# Appendix: Back-diffusion during solidification and the Clyne–Kurz correction

## 1. Premises and notation

A liquid alloy freezes between two neighbouring dendrite arms. The derivation follows the solute in half of the gap, from the centre of an arm at $x=0$ to the midplane between the arms at $x=L$. The premises are these.

1. **Geometry.** The interface is planar and stands at $x_s(t)$. Solid fills $0<x<x_s$ and liquid fills $x_s<x<L$. The length $L$ is fixed, so the arms do not coarsen. The solid fraction is $f_s=x_s/L$.
2. **Closed element.** By symmetry, no solute crosses $x=0$ or $x=L$. Solid and liquid have the same constant density, so mass fractions can be added in proportion to length.
3. **Liquid.** The liquid is uniform at each instant, with composition $C_L(t)$. It starts at $C_L=C_0$ when $f_s=0$.
4. **Interface.** Local equilibrium holds there, with a constant partition coefficient $0<k<1$. The solid at the interface has composition $C_s^*=kC_L$.
5. **Solid.** The composition $C_s(x,t)$ obeys Fick's second law with constant diffusivity $D_s$.
6. **Thickening.** The solid thickens parabolically, $f_s=\sqrt{t/t_f}$. The time $t_f$ is that at which this law gives $f_s=1$.

The ratio of the freezing time to the time for diffusion across the element is measured by

$$\alpha=\frac{D_s t_f}{L^2}. \tag{1}$$

The length in this definition is half the distance between arm centres.

## 2. The solute balance

Conservation of solute in the closed element reads

$$\int_0^{x_s}C_s\,dx+(L-x_s)C_L=C_0L. \tag{2}$$

Differentiate with respect to time. The upper limit of the integral moves, so Leibniz's rule gives

$$C_s^*\frac{dx_s}{dt}+\int_0^{x_s}\frac{\partial C_s}{\partial t}dx+(L-x_s)\frac{dC_L}{dt}-C_L\frac{dx_s}{dt}=0. \tag{3}$$

Fick's second law turns the remaining integral into a difference of gradients at its two ends. The gradient at $x=0$ vanishes by symmetry, and therefore

$$\int_0^{x_s}\frac{\partial C_s}{\partial t}dx=D_s\left.\frac{\partial C_s}{\partial x}\right|_{x_s}. \tag{4}$$

Inserting this and collecting the terms in $dx_s/dt$ gives

$$(C_L-C_s^*)\frac{dx_s}{dt}=(L-x_s)\frac{dC_L}{dt}+D_s\left.\frac{\partial C_s}{\partial x}\right|_{x_s}. \tag{5}$$

The left side is the solute rejected by the advancing interface. The first term on the right enriches the liquid. The second enters the solid that has already formed, and this is the back-diffusion.

It is useful to compare the back-diffused amount with the amount that would raise the whole solid by $dC_s^*$. Define the uptake factor $\eta$ by

$$D_s\left.\frac{\partial C_s}{\partial x}\right|_{x_s}dt=\eta\,x_s\,dC_s^*. \tag{6}$$

Multiply equation (5) by $dt/L$, and use $C_s^*=kC_L$ and $x_s=Lf_s$. The balance becomes

$$(1-k)C_L\,df_s=\left[1-f_s+\eta kf_s\right]dC_L. \tag{7}$$

No approximation has entered so far, since $\eta$ may still depend on $f_s$. A value for $\eta$ closes the problem.

## 3. The Brody–Flemings closure

The interface composition is the solid composition evaluated at a moving point. The chain rule and Fick's second law give

$$\frac{dC_s^*}{dt}=D_s\left.\frac{\partial^2C_s}{\partial x^2}\right|_{x_s}+V\left.\frac{\partial C_s}{\partial x}\right|_{x_s},\qquad V=\frac{dx_s}{dt}. \tag{8}$$

Division by $V$ isolates the gradient:

$$\left.\frac{\partial C_s}{\partial x}\right|_{x_s}=\frac{dC_s^*}{dx_s}-\frac{D_s}{V}\left.\frac{\partial^2C_s}{\partial x^2}\right|_{x_s}. \tag{9}$$

For parabolic thickening, $t=t_ff_s^2$ and hence $dt=2t_ff_s\,df_s$. The velocity is $V=L/(2t_ff_s)$, and the prefactor of the curvature is

$$\frac{D_s}{V}=\frac{2D_st_ff_s}{L}=2\alpha Lf_s. \tag{10}$$

This prefactor vanishes with $\alpha$. The Brody–Flemings closure drops the curvature term, which is the leading order in small $\alpha$ when the curvature stays bounded. The interface gradient is then $dC_s^*/dx_s$, and the back-diffused amount is

$$D_s\frac{dC_s^*}{dx_s}dt=\frac{D_s}{L}\frac{dC_s^*}{df_s}\,2t_ff_s\,df_s=2\alpha Lf_s\,dC_s^*. \tag{11}$$

Comparison with equation (6) gives

$$\eta=2\alpha. \tag{12}$$

The factor $f_s$ from the parabolic law has combined with $L$ to form $x_s$. This is why $\eta$ is constant during freezing.

## 4. Integration

For constant $\eta$, equation (7) separates:

$$\frac{dC_L}{C_L}=\frac{(1-k)\,df_s}{1-(1-\eta k)f_s}. \tag{13}$$

The denominator equals $1-f_s+\eta kf_s$, which is positive for $0\le f_s<1$ and $\eta\ge0$. Integrate from $f_s=0$, where $C_L=C_0$. For $\eta k\ne1$,

$$\ln\frac{C_L}{C_0}=-\frac{1-k}{1-\eta k}\ln\left[1-(1-\eta k)f_s\right]. \tag{14}$$

Exponentiation and multiplication by $k$ give the composition of the solid at the interface:

$$C_s^*=kC_0\left[1-(1-\eta k)f_s\right]^{(k-1)/(1-\eta k)}. \tag{15}$$

With $\eta=2\alpha$ this is the Brody–Flemings equation,

$$C_s^*=kC_0\left[1-(1-2\alpha k)f_s\right]^{(k-1)/(1-2\alpha k)}. \tag{16}$$

It gives the composition of each layer at the moment when the layer forms. Diffusion continues to change the layer afterwards, so for $\alpha>0$ equation (16) is not the final composition profile.

Two values of $\alpha$ reproduce familiar laws. At $\alpha=0$,

$$C_s^*=kC_0(1-f_s)^{k-1}, \tag{17}$$

which is the Scheil equation for a solid without diffusion. At $\alpha=1/2$ the exponent becomes $-1$ and

$$C_s^*=\frac{kC_0}{1-(1-k)f_s}, \tag{18}$$

which is the lever rule. The same rule follows from equation (2) when the solid is uniform at $kC_L$, because then $f_skC_L+(1-f_s)C_L=C_0$.

## 5. Why $\alpha$ needs a correction

A uniform solid is the limit of fast diffusion, so it should belong to $\alpha\to\infty$. Equation (16) reaches the lever rule at $\alpha=1/2$ and then passes beyond it. The following argument shows that the region beyond contradicts the premises.

By equation (13), a larger $\eta$ lowers the slope of $\ln C_L$ at every $f_s>0$. At fixed $f_s>0$ the liquid composition therefore decreases as $\eta$ increases. For $\alpha>1/2$ the Brody–Flemings value lies below the lever value:

$$C_L<\frac{C_0}{1-(1-k)f_s}. \tag{19}$$

Let $\bar C_s$ be the mean composition of the solid. Conservation, equation (2), requires $f_s\bar C_s=C_0-(1-f_s)C_L$. Subtracting $f_skC_L$ gives

$$\bar C_s-C_s^*=\frac{C_0-\left[1-(1-k)f_s\right]C_L}{f_s}. \tag{20}$$

Under inequality (19) the right side is positive. The solid would have to be richer on average than it is at the interface.

The diffusion equation forbids this. Reflect the solid through $x=0$. Because the gradient vanishes there, the reflected composition solves the diffusion equation between two moving interfaces at $\pm x_s$. The region starts from a single point at $t=0$. By the maximum principle, the largest composition reached up to time $t$ occurs on the moving interfaces. Equation (13) makes $C_s^*$ rise with $f_s$, so this largest value is the current $C_s^*$. Hence $\bar C_s\le C_s^*$, in contradiction to the positive difference in equation (20).

The fault lies in the closure $\eta=2\alpha$, which grows without bound. A solid that stays uniform takes up $x_s\,dC_s^*$, and by equation (6) this means $\eta=1$.

## 6. A solvable case with both limits

The passage from $\eta=2\alpha$ to $\eta=1$ can be followed in closed form for one interface history. Consider

$$C_s(x,t)=A+B\,\frac{x^2+2D_st}{L^2}, \tag{21}$$

with constants $A$ and $B>0$. Its time derivative is $2BD_s/L^2$. Its second space derivative is $2B/L^2$, so Fick's second law is satisfied. The gradient vanishes at $x=0$, as symmetry demands.

At the interface, $x=Lf_s$ and $t=t_ff_s^2$. The interface composition is therefore

$$C_s^*=A+B(1+2\alpha)f_s^2. \tag{22}$$

The interface gradient is $2Bf_s/L$. Multiplied by $D_s\,dt=2D_st_ff_s\,df_s$, it gives a back-diffused amount $4\alpha BLf_s^2\,df_s$. The reference amount is $x_s\,dC_s^*=2B(1+2\alpha)Lf_s^2\,df_s$. Their ratio is

$$\eta=\frac{2\alpha}{1+2\alpha}. \tag{23}$$

For small $\alpha$ this tends to the Brody–Flemings value $2\alpha$. For large $\alpha$ it tends to 1, the value of a uniform solid. The history (22) is prescribed here and does not come from the liquid balance (7), so equation (23) serves as a demonstration of the limits.

## 7. The Clyne–Kurz correction

Write $\eta=2\alpha'$, where $\alpha'$ is an effective back-diffusion parameter. It has to meet two conditions:

$$\alpha'\to\alpha\ \text{ for }\alpha\to0,\qquad \alpha'\to\tfrac12\ \text{ for }\alpha\to\infty. \tag{24}$$

The first is read as $\alpha'/\alpha\to1$. These conditions fix the ends of the function and leave its course between them open. The Clyne–Kurz correction is a chosen interpolation, and this choice is a further premise.

Its form can be built in two steps. Start with a function that equals $\alpha$ at small $\alpha$ and saturates:

$$\int_0^1e^{-z/\alpha}\,dz=\alpha\left(1-e^{-1/\alpha}\right). \tag{25}$$

For large $\alpha$ the integrand tends to 1 on the whole interval, so the integral tends to 1. This is twice the required value. Subtract a term that tends to $1/2$ at large $\alpha$ and vanishes faster than any power at small $\alpha$. The choice $\tfrac12e^{-1/(2\alpha)}$ has both properties and gives

$$\alpha'=\alpha\left(1-e^{-1/\alpha}\right)-\tfrac12e^{-1/(2\alpha)}. \tag{26}$$

**Small $\alpha$.** The difference from the uncorrected parameter is

$$\alpha-\alpha'=\alpha e^{-1/\alpha}+\tfrac12e^{-1/(2\alpha)}. \tag{27}$$

It is positive, and its ratio to $\alpha$ vanishes as $\alpha\to0$. The first condition is met.

**Large $\alpha$.** Expand the exponentials in powers of $1/\alpha$. The first term of equation (26) is $1-1/(2\alpha)+\dots$, and the second is $-1/2+1/(4\alpha)+\dots$. Their sum is

$$\alpha'=\frac12-\frac1{4\alpha}+O(\alpha^{-2}). \tag{28}$$

The second condition is met.

**Between the limits.** The correction must not overshoot $1/2$, or the contradiction of Section 5 would return. Set $v=1/(2\alpha)$. Then

$$\alpha'=\frac{1-e^{-2v}}{2v}-\frac{e^{-v}}2,\qquad \frac{d\alpha'}{dv}=-\frac{e^{-v}}{2v^2}\,h(v), \tag{29}$$

$$h(v)=e^v-(1+2v)e^{-v}-v^2. \tag{30}$$

At $v=0$ the function $h$ vanishes. Its derivative is

$$h'(v)=2(\sinh v-v)+2ve^{-v}. \tag{31}$$

Both terms are positive for $v>0$, because $\sinh v>v$. Thus $h(v)>0$, and $\alpha'$ decreases as $v$ increases. Since $v$ falls when $\alpha$ rises, $\alpha'$ increases steadily with $\alpha$. Together with its limits this proves

$$0<\alpha'<\tfrac12\qquad\text{for }0<\alpha<\infty. \tag{32}$$

The interpolation (26) between the two limits (24) is plotted as $\alpha'$ against $\alpha$ on logarithmic axes, together with the uncorrected choice $\alpha'=\alpha$ and the lever-rule value $1/2$. The corrected curve follows the uncorrected line at small $\alpha$, then bends away and approaches $1/2$ from below. The uncorrected line crosses this value at $\alpha=1/2$ and continues into the forbidden region.

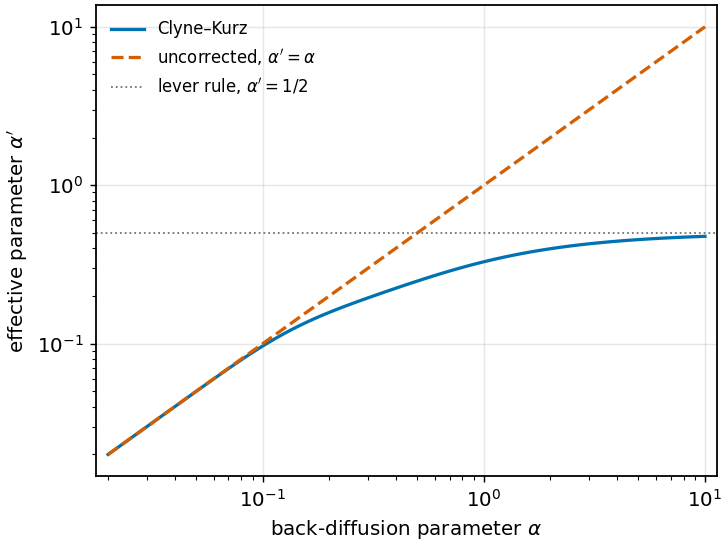

The corrected interface composition follows from equation (15) with $\eta=2\alpha'$:

$$C_s^*=kC_0\left[1-(1-2\alpha'k)f_s\right]^{(k-1)/(1-2\alpha'k)}. \tag{33}$$

At fixed $0<f_s<1$ it lies between the Scheil and lever values for every positive finite $\alpha$. This follows from inequality (32) and the decrease of $C_L$ with $\eta$. The denominator of the exponent also stays positive, because $1-2\alpha'k>1-k>0$.

## 8. Liquid left for the eutectic

Suppose that the liquid reaches a eutectic composition $C_E>C_0$ before $f_s=1$. The remaining liquid then freezes as eutectic at this composition. Let $f_E=1-f_s$ be its mass fraction, and abbreviate $p=1-2\alpha'k$. Setting $C_L=C_E$ in equation (33), after division by $k$, gives

$$1-pf_s=\left(\frac{C_E}{C_0}\right)^{-p/(1-k)}. \tag{34}$$

Solving for $f_s$ yields

$$f_E=1-\frac1p\left[1-\left(\frac{C_E}{C_0}\right)^{-p/(1-k)}\right]. \tag{35}$$

The result applies when the liquid composition extrapolated to $f_s=1$ exceeds $C_E$. For $\alpha'>0$ this condition is

$$C_0(2\alpha'k)^{-(1-k)/p}>C_E. \tag{36}$$

If the left side is below $C_E$, the element becomes fully solid without eutectic. Since $C_L$ rises with $f_s$ and falls with $\alpha'$, more back-diffusion delays the arrival at $C_E$ and reduces $f_E$.

The mean composition of the primary solid at that moment follows from conservation:

$$\bar C_s=\frac{C_0-f_EC_E}{1-f_E}. \tag{37}$$

## 9. Illustration: copper in slowly cooled Al–Cu

Take aluminium with 4.5 wt% Cu. The other parameters define a model alloy and its cooling, and all are assumed: $k$ = 0.17, $C_E$ = 33 wt%, $D_s$ = 5 × 10⁻¹³ m²/s, $t_f$ = 3000 s and $L$ = 50 µm. The diffusivity is held constant during cooling, as premise 5 requires.

Equation (1) gives $\alpha$ = 0.600. This exceeds $1/2$, so the uncorrected equation lies in the forbidden region. The exponentials in equation (26) are $e^{-1/\alpha}$ = 0.189 and $e^{-1/(2\alpha)}$ = 0.435. They give $\alpha'$ = 0.269 and $p$ = 0.908.

The table compares the closures at $f_s$ = 0.9. Compositions are in wt% Cu.

| Closure | $\eta$ | $C_L$ | $C_s^*$ | Eutectic, wt% |
|---|---:|---:|---:|---:|
| Scheil | 0 | 30.4 | 5.17 | 9.07 |
| Clyne–Kurz | 0.539 | 21.3 | 3.62 | 2.35 |
| Lever rule | 1 | 17.8 | 3.02 | none |
| Brody–Flemings, uncorrected | 1.20 | 16.7 | 2.85 | none |

The uncorrected result lies below the lever rule. Its contradiction is plain at $f_s=1$, where conservation makes the mean solid composition equal to $C_0$ = 4.5 wt%. The uncorrected interface composition there is 4.01 wt%, which is less than this mean.

For the corrected closure, the left side of condition (36) is 40.0 wt%. It exceeds $C_E$, so eutectic forms. The liquid reaches $C_E$ at $t=t_f(1-f_E)^2$ = 2860 s. At that moment the primary solid has a mean composition of 3.81 wt% Cu, below its interface composition $kC_E$ = 5.61 wt%.

For this model alloy, back-diffusion with the Clyne–Kurz correction lowers the eutectic fraction from the Scheil value of 9.07 wt% to **2.35 wt%**.